\paragraph{What has to be assumed.}
The smallest model has one well-mixed compartment and one species. The breakdown products of the additive SPS are lumped into a mass concentration $C$. The generation $G$ is a mass per time for the whole bath, and the bleed $B$ is a volume per time; both are positive and constant. The feed carries no by-product and keeps the volume $V$ fixed. The bleed is the sole loss of by-product, and a fresh bath contains none.

\paragraph{Where the exponential comes from.}
Mixing makes the bleed leave at the bath concentration, so the stored mass $VC$ obeys
\begin{equation}
V\frac{dC}{dt}=G-BC,\qquad C(0)=0.
\end{equation}
The deficit $u=G/B-C$ satisfies $du/dt=-(B/V)u$ with $u(0)=G/B$. Hence
\begin{equation}
C(t)=\frac{G}{B}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{V}{B}.
\label{eq:buildup}
\end{equation}

\paragraph{Why the volume cancels.}
The plateau $C_\infty=G/B$ is the product of the initial slope $G/V$ and the time constant $V/B$. A larger bath starts rising more slowly and keeps rising proportionally longer.

\paragraph{With numbers.}
A damascene copper bath of 100 L, bled continuously at 10 percent of its volume per day, has $B$ = 10 L/day. With an assumed generation of 200 mg/day, the model gives $C_\infty$ = 20 mg/L. A fraction $p$ of the plateau is reached at $t=-\tau\ln(1-p)$, which is 30.0 days for 95 percent.

\paragraph{What is held fixed.}
The plateau is independent of $V$ at fixed $G$ and $B$. A percentage bleed instead fixes $k=B/V$, so that $C_\infty=G/(kV)$. The table doubles the volume in both ways at the same $G$.

The concentration $C(t)$ is plotted for these three cases, each starting from a fresh bath with $G$ = 200 mg/day. Doubling $V$ at the same $B$ halves the initial slope and stretches $\tau$ from 10 to 20 days, but the curve still approaches 20 mg/L. Doubling $V$ at the same $k$ gives the same halved slope with $\tau$ unchanged, so the curve levels off at 10 mg/L.

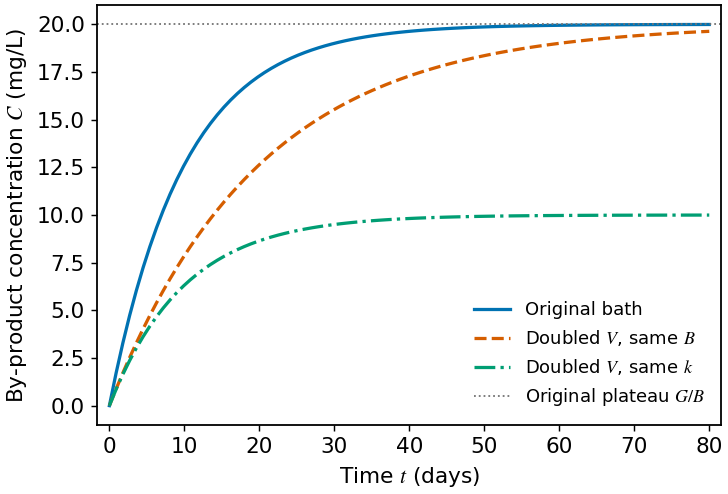

\begin{center}
\begin{tabular}{lcccc}
Case & $V$ (L) & $B$ (L/day) & $\tau$ (days) & $C_\infty$ (mg/L)\\
\hline
Original & 100 & 10 & 10 & 20\\
Same $B$ & 200 & 10 & 20 & 20\\
Same $k$ & 200 & 20 & 10 & 10
\end{tabular}
\end{center}

\paragraph{If the bleed comes in portions.}
Let a fraction $f$, with $0<f<1$, be replaced instantly after each interval $\Delta$, so that the mean bleed is $B=fV/\Delta$. The concentration $P_n$ just before the $n$th exchange obeys $P_{n+1}=(1-f)P_n+G\Delta/V$ with $P_0=0$. Summing the geometric series gives
\begin{equation}
P_n=\frac{G}{B}\left[1-(1-f)^n\right].
\end{equation}
The limiting sawtooth has peak $G/B$, trough $(1-f)G/B$ and time average $(1-f/2)G/B$. For daily exchanges in the original bath these are 20, 18 and 19 mg/L.

\paragraph{The general statement.}
Return to continuous bleed and drop the premise of mixing. The total by-product mass $M$ and the concentration $C_b$ in the bleed stream satisfy
\begin{equation}
\frac{dM}{dt}=G-BC_b.
\end{equation}
Any steady state therefore has $C_b=G/B$, whatever the volume or stirring. The one-compartment model adds $M=VC_b$, which produces the single exponential of Eq.~\eqref{eq:buildup}.

Away from the outlet the concentration can differ. Let a plating cell (1) hold the source and a reservoir (2) the bleed and feed, each well mixed, with a circulation $Q>0$ in each direction:
\begin{equation}
\begin{aligned}
V_1\frac{dC_1}{dt}&=G-Q(C_1-C_2),\\
V_2\frac{dC_2}{dt}&=Q(C_1-C_2)-BC_2.
\end{aligned}
\end{equation}
The steady state is $C_2=G/B$ and $C_1=G/B+G/Q$. Neither volume enters, and both concentrations tend to the one-compartment plateau as $Q\to\infty$.